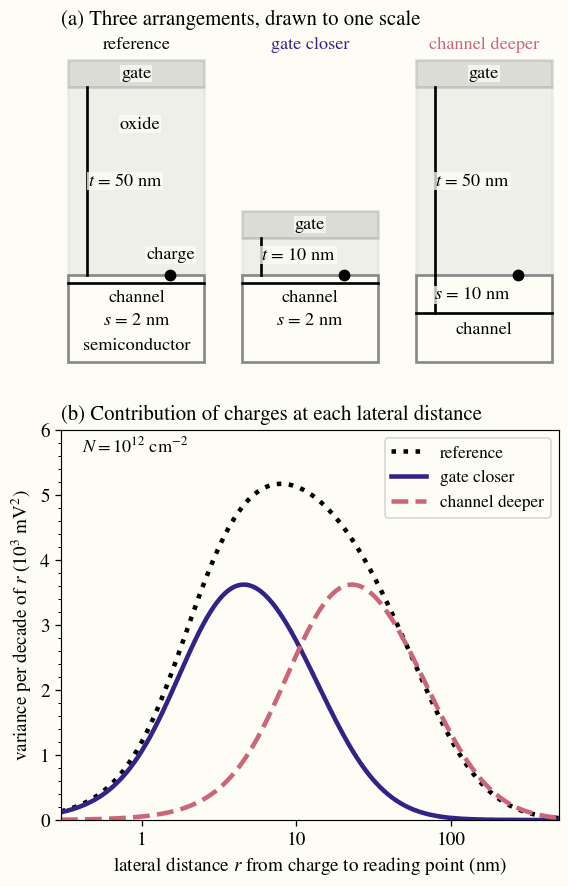

The drawings show a transistor channel under charged oxide, with rough values for silicon dioxide on silicon carbide. Fixed charges $\pm e$ lie at random, independent places in the interface, with total density $N$. Panel (b) sorts the variance of the channel potential by the charges' lateral distance $r$, using electrostatics with image charges. Mobile carriers and traps do not respond, so the results suit a barely populated channel, not strong inversion.

**1. Which charges does each change quieten?**

Compare the flanks with the dotted curve. On the far left, the solid curve stays close to it while the dashed one lies almost on the floor. On the far right, the roles are exchanged.

A closer gate therefore quietens distant charges. Each charge has an opposite image in the metal, and the nearer that image lies, the sooner the pair cancels with distance. A deeper channel quietens nearby charges: even one directly overhead is now 10 nm away, so its potential can no longer rise as steeply.

**2. Which change lowers the total fluctuation more?**

The total variance is the area under a curve, with the horizontal axis counted in decades. For a quick estimate, multiply the peak height by the width at half height.

- Dotted: half height runs from about 1.8 to 53 nm, or 1.47 decades. Then $5.2\times10^3\times1.47\approx7.6\times10^3\ \mathrm{mV^2}$, a standard deviation of about 87 mV.
- Solid: half height runs from about 1.5 to 16 nm, or 1.03 decades. Then $3.6\times10^3\times1.03\approx3.7\times10^3\ \mathrm{mV^2}$, or about 61 mV.

Now try the dashed curve. Its height and width match the solid one's, so the two changes tie. Divide the two peak positions and you find the reason: the ratio is the same as that between the oxide thicknesses $t$, and between the channel depths $s$, in the two drawings.

One arrangement is the other enlarged. If all lengths grow by a factor $L$, the potential of one charge at the corresponding point falls by $L$, and its square by $L^2$. The corresponding ring, however, has $L^2$ times the area and holds that many more charges. The variance stays the same.

**3. Suppose you could clear all charges from a disc of radius $R$ around one sensitive point. Which arrangement would then be quieter there, and does the answer change where the solid and dashed curves cross?**

Clearing the disc removes the area to the left of $R$. The gate-closer arrangement is then quieter for every $R$, on either side of the crossing.

The dashed curve is the solid one shifted to the right, so less of its area lies to the left of any chosen $R$. Equal totals then leave it with more on the right. The crossing only marks where a thin ring of charges contributes equally in both cases; the decision here rests on accumulated area.

Reverse the task, and the winner changes too. If charges remain only inside the disc, the deeper channel is quieter, again for every $R$.

**4. With charges everywhere, the two arrangements tie at a point. Which would you choose for a detector that averages over a patch of the channel, and which for a small lateral electric field?**

Use the enlargement again. The two potential landscapes have the same variance, but lateral correlations in the deeper channel extend over distances larger by the ratio of the peak positions.

For the averaging detector, choose the closer gate. Its hills and valleys are finer, so a patch of given size takes in more of them and they cancel better.

For a small lateral field, choose the deeper channel. The same typical height is spread over a longer distance, so the root-mean-square field is smaller by that same ratio: one fifth of its value with the closer gate.